\section*{How much does a silicon nanosheet thin and taper while the SiGe beside it is recessed?}

\subsection*{Question}

I am etching SiGe sideways from between silicon nanosheets in a halogen plasma, to make room for inner spacers. The sheets are 5 nm thick, the recess is 8 nm deep from one side, and the selectivity is 50. The silicon near the edge is uncovered first, so it should lose the most, and each sheet should end up as a shallow wedge. How do the loss and the taper scale with recess, thickness and selectivity? Where does the simple estimate change character? And what selectivity keeps the loss at the end of the sheet down to 0.2 nm?

\subsection*{Answer}

For large selectivity $S$ and recess $X$, the thickness lost at distance $x$ from the original edge is $2(X-x)/S$. Each face slopes by $1/S$, and the loss extrapolated to the original edge is $2X/S$, which is 0.320 nm for your numbers. The corrections and the crossovers follow from a geometric model.

\paragraph{Premises.} Take a cross-section that does not vary along the third direction. The SiGe layers above and below a sheet recede together, each with a flat vertical front, from $x=0$ to $x=X$. The sheet has original thickness $h$, a vertical edge at $x=0$ that is exposed from the start, and extends beyond $X$. Exposed silicon recedes along its local normal, at the same rate everywhere. The selectivity
\begin{equation}
S=\frac{\text{lateral SiGe rate}}{\text{normal silicon rate}}>1
\end{equation}
is constant. The two rates may vary in time as long as they keep this ratio. Thickness is measured along the original sheet normal.

\paragraph{Dimensional analysis.} Use the running recess $q$ as the clock: while the SiGe front advances by $dq$, exposed silicon recedes by $dq/S$. Time and the separate rates then drop out. The thickness loss $D$ can depend on $X$, $x$, $h$ and $S$, so
\begin{equation}
\frac{D}{X}=F\!\left(\frac{x}{X},\,S,\,\frac{h}{X}\right).
\end{equation}
Until the two faces meet, the motion of one does not involve the other, and $h/X$ drops out of $F$. Thickness then enters through the relative loss $D/h$, whose scale is
\begin{equation}
\Lambda=\frac{2X}{Sh}.
\end{equation}
Your sheets have $\Lambda=$ 0.0640.

\paragraph{The leading estimate.} The face at $x$ is uncovered when $q=x$. It is then exposed while the front advances by $X-x$. If its small tilt is ignored, it recedes by $(X-x)/S$, and two faces give
\begin{equation}
D\simeq\frac{2(X-x)}{S}.
\end{equation}

\paragraph{Including the tilt.} Consider a silicon point at position $x$ and depth $z$ below an original face. The etch can reach it from an interface point at $x-g$, which is uncovered at $q=x-g$. Crossing the silicon in between requires a further advance $S\sqrt{g^2+z^2}$. The point is removed at the smallest value of
\begin{equation}
q(g)=x-g+S\sqrt{g^2+z^2}.
\end{equation}
Setting $dq/dg=0$ gives $g=z/\sqrt{S^2-1}$. This is a minimum because the square root is convex in $g$. Its value is
\begin{equation}
q_{\min}=x+z\sqrt{S^2-1}.
\end{equation}
The final face is the set of points with $q_{\min}=X$. Hence, with both faces counted,
\begin{equation}
D(x)=\frac{2(X-x)}{\sqrt{S^2-1}},\qquad \tan\theta=\frac{1}{\sqrt{S^2-1}},\qquad \sin\theta=\frac1S,
\label{eq:profile}
\end{equation}
where $\theta$ is the tilt of one face.

The vertical edge also recedes, by $X/S$, so the surviving silicon begins at $x_e=X/S$. For $x\ge x_e$ the source point lies inside the uncovered interface, since
\begin{equation}
g=\frac{X-x}{S^2-1}\le\frac{X}{S(S+1)}<x_e\le x.
\end{equation}
The straight profile therefore holds from the new end face to the SiGe front. The largest loss on silicon that still exists is
\begin{equation}
D_e=D(x_e)=\frac{2X}{S}\sqrt{\frac{S-1}{S+1}},
\label{eq:end}
\end{equation}
provided $D_e<h$.

\subsection*{Selectivity: large and small}

\paragraph{Large $S$.} Expanding in $1/S$ gives
\begin{equation}
D(x)=\frac{2(X-x)}{S}\left(1+\frac{1}{2S^2}+\dots\right),\qquad
D_e=\frac{2X}{S}\left(1-\frac1S+\dots\right).
\end{equation}
The two corrections have different origins. At fixed $x$, the tilt raises the loss at second order. At the end face, the retreat of the edge removes the most thinned silicon and lowers the largest surviving loss at first order. At $S=$ 50 the second-order term is 0.020\% and the first-order term is 2.0\%.

\paragraph{$S$ close to 1.} Put $S=1+\varepsilon$ with $0<\varepsilon\ll1$. The overhang, meaning the length of silicon left between its end face and the SiGe front, is
\begin{equation}
L=X\left(1-\frac1S\right)=X\varepsilon(1-\varepsilon+\dots).
\end{equation}
The end loss becomes
\begin{equation}
D_e=X\sqrt{2\varepsilon}\left(1-\frac{5\varepsilon}{4}+\dots\right).
\end{equation}
Both vanish as $\varepsilon\to0$. The faces become steep, but the silicon edge keeps up with the SiGe front and leaves no overhang to thin.

\paragraph{The crossover.} At fixed $X$, the end loss rises from zero at $S=1$ and falls again as $1/S$. Differentiating $\ln D_e$ gives
\begin{equation}
-\frac1S+\frac{1}{S^2-1}=0
\quad\Longrightarrow\quad
S^2-S-1=0.
\end{equation}
The root above 1 is $\varphi=(1+\sqrt5)/2$, or 1.62. Using $\varphi-1=1/\varphi$ and $\varphi+1=\varphi^2$, the peak loss is
\begin{equation}
D_{\rm peak}=2X\varphi^{-5/2}.
\end{equation}
Above $\varphi$, more selectivity means less end loss. Below it, more selectivity means more end loss, because the surviving overhang grows.

The end loss rises steeply just above $S=1$, peaks at $\varphi$ and then approaches the simple estimate $2X/S$ from below, as the plot of both against selectivity shows for a recess fixed at 8 nm. On the falling side, it reaches your limit of 0.2 nm at $S\approx$ 79.

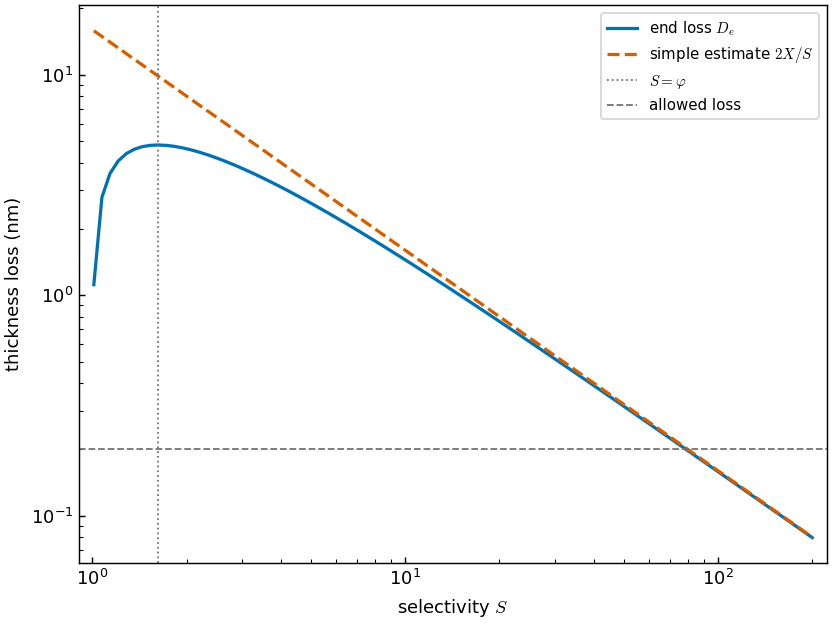

\subsection*{Recess: short and long}

\paragraph{Is more silicon lost by shortening or by thinning?} In cross-section, count the whole strip lost by shortening, of area $hX/S$, as edge loss, and the thinning of the surviving overhang as face loss. The face loss is then
\begin{equation}
A_f=\int_{X/S}^{X}D(x)\,dx=\frac{X^2(1-1/S)^2}{\sqrt{S^2-1}}.
\end{equation}
Their ratio is
\begin{equation}
\frac{A_f}{hX/S}=\frac{X}{h}\,\frac{(1-1/S)^2}{\sqrt{1-1/S^2}}
=\frac{X}{h}\left(1-\frac2S+\dots\right).
\end{equation}
For large $S$, edge loss dominates at $X\ll h$ and face loss at $X\gg h$, as long as the faces have not met. The crossover is
\begin{equation}
X_A=h\left(1+\frac2S+\dots\right).
\end{equation}
For your sheet the full ratio equals one at 5.21 nm. Your recess is beyond that point, and the face loss is 1.54 times the edge loss.

\paragraph{When do the faces meet?} The end face shrinks to a line when $D_e=h$. This gives a second crossover,
\begin{equation}
X_c=\frac{hS}{2}\sqrt{\frac{S+1}{S-1}}
=\frac{hS}{2}\left(1+\frac1S+\dots\right),
\end{equation}
which is 128 nm for your thickness and selectivity. Below $X_c$ the sheet has a blunt end and the overhang grows as $X(1-1/S)$. Above $X_c$ the sheet ends in a sharp wedge. Setting $D=h$ in \eqref{eq:profile} places its tip a distance
\begin{equation}
L_\infty=\frac h2\sqrt{S^2-1}=\frac{hS}{2}\left(1-\frac{1}{2S^2}+\dots\right)
\end{equation}
from the SiGe front. A longer recess then moves the wedge inward without lengthening it. The two overhang laws agree at $X=X_c$.

\subsection*{Thickness: thick and thin sheets}

A sheet with $h>D_e$ keeps a blunt end. Its relative end loss is $D_e/h=\Lambda(1-1/S+\dots)$, which falls as $1/h$. A sheet with $h<D_e$, where $D_e$ is the value given by \eqref{eq:end}, has a sharp end and an overhang $L_\infty$ proportional to $h$.

The peak in selectivity adds a condition on geometry alone. Some selectivity can sharpen the end if
\begin{equation}
\frac Xh\ge\frac{\varphi^{5/2}}{2},
\end{equation}
where the right side is 1.67. For a larger ratio, the sharp-ended regime lies between two selectivities. When $X\gg h$, they are
\begin{equation}
S_-\simeq1+\frac{h^2}{2X^2},\qquad S_+\simeq\frac{2X}{h}-1.
\end{equation}
The first follows from $X\sqrt{2\varepsilon}=h$, the second from the large-$S$ form of $D_e=h$. Your ratio $X/h$ is 1.60, below the threshold. Within this model, your sheet keeps a blunt end at every $S>1$. At the worst selectivity, $\varphi$, the end loss would be 4.80 nm.

\subsection*{Position along the sheet}

Equation \eqref{eq:profile} is linear in $X-x$. The loss vanishes at the SiGe front and has no higher-order term in distance from it. At the other end, the line stops at $x_e$, not at the original edge. For your sheet:

\begin{center}
\begin{tabular}{lccc}
Position & $x$ (nm) & Loss $D$ (nm) & Thickness left (nm)\\
\hline
new end face & 0.16 & 0.314 & 4.686\\
$X/4$ & 2.00 & 0.240 & 4.760\\
$X/2$ & 4.00 & 0.160 & 4.840\\
$3X/4$ & 6.00 & 0.080 & 4.920\\
SiGe front & 8.00 & 0 & 5.000
\end{tabular}
\end{center}

Each face is tilted by 1.15 degrees. The overhang is 7.84 nm long, and its end face has lost 6.27\% of the original thickness.

\subsection*{The selectivity you need}

Let $\delta$ be the allowed end loss, with $\delta\ll X$. On the high-selectivity branch, the expansion of $D_e=\delta$ gives
\begin{equation}
S=\frac{2X}{\delta}\left(1-\frac1S+\dots\right)\simeq\frac{2X}{\delta}-1.
\end{equation}
The subtracted 1 is the effect of the retreating edge. For $\delta=$ 0.2 nm this estimate is 79.00, and solving \eqref{eq:end} without expansion gives 78.99. Since $D_e$ falls with $S$ above $\varphi$, any higher constant selectivity also meets your limit. At fixed $\delta$, doubling the recess doubles $S+1$ to this order. The sheet thickness does not enter, because your limit is an absolute loss; if the limit were a fixed fraction of $h$, the required $S+1$ would scale as $X/h$.